Exact parametric van der Waals coexistence curve and its diameter

1. Premises and notation

I take N identical classical particles in the thermodynamic limit, with v the volume per particle and k the Boltzmann constant. I neglect interfaces. The premise is the van der Waals free energy per particle

F(T,v) = −kT ln(v − b) − a/v + φ(T), with a > 0, b > 0, v > b.

The function φ(T) holds everything that does not depend on v, including the constant that makes the argument of the logarithm dimensionless. Differentiating gives

p = −∂F/∂v = kT/(v − b) − a/v²,
s = −∂F/∂T = k ln(v − b) − φ′(T).

Liquid (l) and vapour (g) coexist when T, p and the chemical potential μ = F + pv agree in both, with v_l < v_g.

My parameter is half the entropy of vaporisation per particle in units of k:

y = (s_g − s_l)/(2k) = ½ ln[(v_g − b)/(v_l − b)] > 0.

The function φ′(T) has cancelled, because both phases have the same temperature.

I use these dimensionless quantities:

ω = v/b, x = b/(v − b), n = b/v = x/(1 + x),
τ = kTb/a, P = pb²/a.

The equation of state becomes P = τx − n². The definition of y says x_l/x_g = e^(2y). So I can write, with one unknown positive f,

x_l = f e^y, x_g = f e^(−y).

Two coexistence conditions remain, equal p and equal μ. For a given y they must fix the two unknowns f and τ.

2. Equal pressures

Let D = (1 + x_l)(1 + x_g) = 1 + 2f cosh y + f². Then

x_l − x_g = 2f sinh y,
n_l − n_g = (x_l − x_g)/D = 2f sinh y/D,
n_l + n_g = (x_l + x_g + 2x_l x_g)/D = 2f(f + cosh y)/D.

Equal pressures mean τ(x_l − x_g) = (n_l − n_g)(n_l + n_g). Dividing by x_l − x_g, which is positive, I get

τ = 2f(f + cosh y)/D².   (A)

For the pressure itself I eliminate τ between P = τx_l − n_l² and P = τx_g − n_g². Multiplying the first by x_g, the second by x_l, and subtracting gives

P = (n_l² x_g − n_g² x_l)/(x_l − x_g)
= x_l x_g [x_l(1 + x_g)² − x_g(1 + x_l)²]/[D²(x_l − x_g)].

The square bracket is x_l − x_g + x_l x_g² − x_g x_l² = (x_l − x_g)(1 − x_l x_g). Since x_l x_g = f²,

P = f²(1 − f²)/D².   (B)

3. Equal chemical potentials

From F_l + pv_l = F_g + pv_g I have

p(v_g − v_l) = F_l − F_g = 2ykT − a(1/v_l − 1/v_g).

Multiplying by b/a turns this into

P(ω_g − ω_l) = 2yτ − (n_l − n_g).

Because ω = 1 + 1/x, the volume difference is ω_g − ω_l = 1/x_g − 1/x_l = 2 sinh y/f. I insert this, (A), (B) and n_l − n_g:

2f(1 − f²) sinh y/D² = 4yf(f + cosh y)/D² − 2f sinh y/D.

Multiplying by D²/(2f) gives

(1 − f²) sinh y = 2y(f + cosh y) − (1 + 2f cosh y + f²) sinh y.

The f² terms cancel when I collect the sinh y terms on the left:

(2 + 2f cosh y) sinh y = 2y(f + cosh y).

This is linear in f, and its solution is

f(y) = (y cosh y − sinh y)/(sinh y cosh y − y).   (C)

So b/(v_l − b) = f(y) e^y and b/(v_g − b) = f(y) e^(−y). Together with (A) and (B), this gives both densities, the temperature and the pressure in closed form.

4. Every y > 0 gives one coexistence state, and every T below critical gives one y

First, the signs. For y > 0, tanh y < y makes the numerator of (C) positive, and sinh y > y with cosh y > 1 makes the denominator positive. Hence f > 0. The condition f < 1 reads

y cosh y − sinh y < sinh y cosh y − y,

which is y(1 + cosh y) < sinh y (1 + cosh y), hence y < sinh y. That is true. So 0 < f < 1, and (A) and (B) give positive T and p.

Next, the shape of an isotherm. From P = τ/(ω − 1) − 1/ω²,

dP/dω = [2(ω − 1)²/ω³ − τ]/(ω − 1)².

The function 2(ω − 1)²/ω³ has derivative 2(ω − 1)(3 − ω)/ω⁴. It rises from 0 at ω = 1 to 8/27 at ω = 3 and then falls to 0. For τ ≥ 8/27 the pressure therefore decreases strictly with volume, and two different volumes cannot share a pressure. For τ < 8/27 the isotherm has one minimum followed by one maximum. The critical point, where these extrema merge, is

v_c = 3b, kT_c = 8a/(27b), p_c = a/(27b²).

The last value follows from P = (8/27)/2 − 1/9 = 1/27.

Equality of μ is the equal-area condition: the integral of P(ω) − P₀ over ω from ω_l to ω_g vanishes, where P₀ is the common pressure. If an isotherm meets P₀ at three volumes, the integrand is negative between the first two and positive between the last two. Zero area therefore selects the outer pair. If P₀ touches an extremum, the integrand between the two volumes keeps one sign and the area cannot vanish.

For the outer pair, the derivative of the area with respect to P₀ is −(ω_g − ω_l), since the integrand vanishes at both ends. The area is strictly decreasing in P₀, so there is at most one coexistence pressure at each T. It fixes one pair of volumes and therefore one y.

It remains to show that all temperatures below T_c are reached. From the definition of D, 2f(f + cosh y) = D − 1 + f² < D, so (A) gives τ < 1/D. Also, dropping −y from the denominator of (C),

D > 2f cosh y > 2(y coth y − 1) > 2(y − 1).

Thus τ → 0 as y → ∞. The expansion in section 6 gives τ → 8/27 as y → 0. T(y) is continuous, and it takes no value twice because each T has at most one y. Hence T falls strictly from T_c to 0 as y runs from 0 to ∞.

5. Reduced curve and its slope

Dividing by the critical values, with number density ρ = 1/v and ρ_c = 1/(3b), I obtain

T/T_c = 27 f(f + cosh y)/(4D²),
p/p_c = 27 f²(1 − f²)/D²,
ρ_l/ρ_c = 3f e^y/(1 + f e^y),
ρ_g/ρ_c = 3f e^(−y)/(1 + f e^(−y)).

Along the coexistence curve dμ = −s dT + v dp is the same for both phases, so

dp/dT = (s_g − s_l)/(v_g − v_l) = 2ky/(2b sinh y/f) = (k/b) f y/sinh y.

From the critical values, kT_c/(b p_c) = 8. The reduced slope is therefore

d(p/p_c)/d(T/T_c) = 8 f y/sinh y.   (D)

It is positive, so the vapour pressure rises with temperature along the whole curve.

6. Expansion at the critical point

I write Y = y² and |t| = 1 − T/T_c. The power series of the hyperbolic functions give

y cosh y − sinh y = (y³/3)(1 + Y/10 + Y²/280 + …),
sinh y cosh y − y = (2y³/3)(1 + Y/5 + 2Y²/105 + …).

The reciprocal of the second bracket is 1 − Y/5 + 11Y²/525 + …, since 1/25 − 2/105 = 11/525. The product gives

f = 1/2 − Y/20 + (19/84)(Y/10)² + O(Y³).

With cosh y = 1 + Y/2 + Y²/24 + … I then find

f² = 1/4 − Y/20 + Y²/210 + …,
f cosh y = 1/2 + Y/5 − Y²/525 + …,
f(f + cosh y) = (3/4)(1 + Y/5 + 2Y²/525 + …),
D = (9/4)(1 + 7Y/45 + (2/21)(Y/15)² + …).

The mean reduced density, or diameter, is

δ = (ρ_l + ρ_g)/(2ρ_c) = 3f(f + cosh y)/D
= 1 + 2Y/45 − 2Y²/567 + O(Y³).

Comparing this with the reduced temperature gives T/T_c = 9δ/(4D). The reciprocal of the bracket in D is 1 − 7Y/45 + (337/63)(Y/15)² + …, hence

T/T_c = 1 − Y/9 + Y²/75 + O(Y³).

This confirms the limit used in section 4. Inverting |t| = Y/9 − Y²/75 + … gives

Y = 9|t| + (243/25)t² + O(|t|³).

I substitute this into δ. The linear coefficient is (2/45)·9 = 2/5. The quadratic one is (2/45)(243/25) − (2/567)·81 = 54/125 − 2/7 = 128/875. Therefore

(ρ_l + ρ_g)/(2ρ_c) = 1 + (2/5)|t| + (128/875)t² + O(|t|³).   (E)

The diameter is rectilinear to first order in |t|. The non-zero quadratic coefficient shows that it is not a straight line as a whole.

The density difference follows in the same way:

(ρ_l − ρ_g)/(2ρ_c) = 3f sinh y/D = 2y/3 + O(y³) = 2|t|^(1/2) + O(|t|^(3/2)).

For the pressure I use (D). With y/sinh y = 1 − Y/6 + … and f = (1/2)(1 − Y/10 + …),

8 f y/sinh y = 4(1 − 4Y/15 + …) = 4 − (48/5)|t| + O(t²).

Since d(T/T_c) = −d|t|, integrating from the critical point, where p/p_c = 1, yields

p/p_c = 1 − 4|t| + (24/5)t² + O(|t|³).   (F)

7. Numerical illustration: a model vapour-pressure curve for CH4

I treat CH4 as a van der Waals fluid with molecular mass 16.043 amu. The assumed critical point is T_c = 190 K and p_c = 4.6 MPa. The free energy of section 1 contains no solid, so the triple point enters as an assumed lower end of the curve at 90 K. All results below belong to this model.

From the critical values, b = kT_c/(8p_c) and a = 27(kT_c)²/(64p_c). This gives b = 0.0713 nm³ and a critical mass density m/(3b) = 125 kg/m³.

At each temperature I solve T(y)/T_c = T/T_c for its single root y. I then read off p and the mass densities mρ_l and mρ_g:

T = 90 K: y = 3.424, p = 0.0878 MPa, liquid 311 kg/m³, vapour 1.94 kg/m³
T = 120 K: y = 2.373, p = 0.534 MPa, liquid 282 kg/m³, vapour 9.66 kg/m³
T = 150 K: y = 1.570, p = 1.66 MPa, liquid 244 kg/m³, vapour 28.1 kg/m³
T = 180 K: y = 0.7088, p = 3.69 MPa, liquid 184 kg/m³, vapour 70.9 kg/m³
T = 190 K: y = 0, p = 4.6 MPa, both phases 125 kg/m³

The parameter also gives the latent heat per particle, T(s_g − s_l) = 2ykT. At the lower end this is 5.12 kJ/mol.

At 180 K the parametric curve gives p/p_c = 0.80263, and (F) without its remainder gives 0.80277. At 90 K the parametric diameter is δ = 1.255, while the straight line 1 + (2/5)|t| gives 1.211. The model's diameter thus lies above its critical tangent at the cold end.

The parametric diameter δ is compared with its critical tangent 1 + (2/5)|t| and with (E) without its remainder, from 90 K to just below T_c = 190 K. The tangent falls further below the parametric curve as the temperature decreases, while the quadratic term removes most of the difference at the cold end.

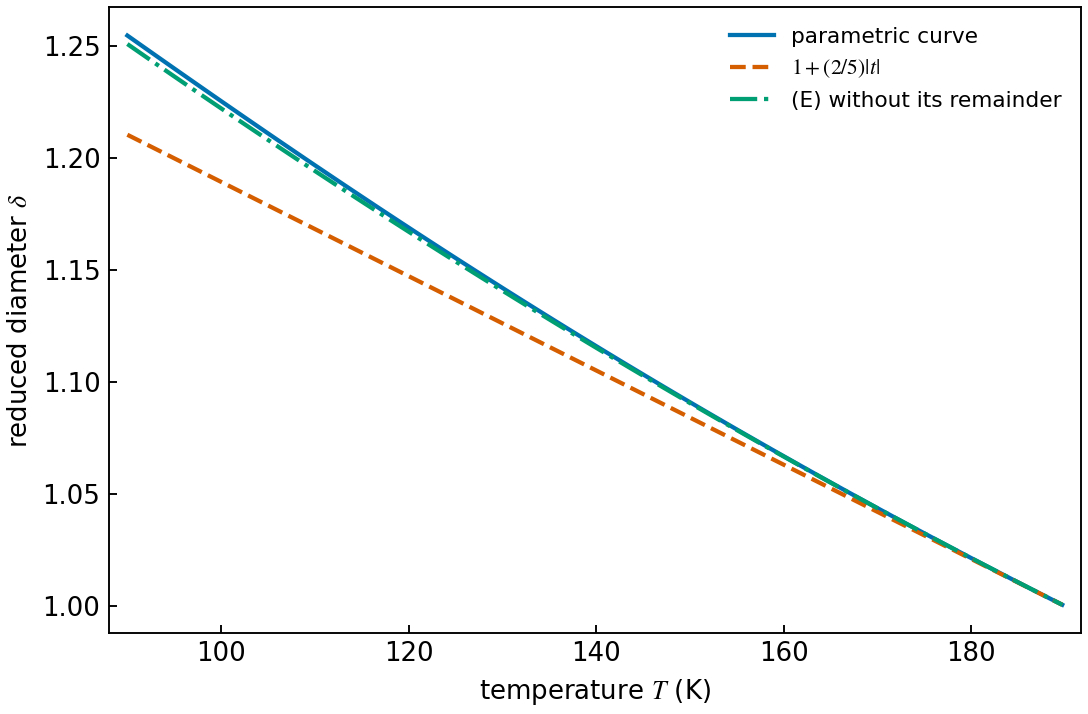

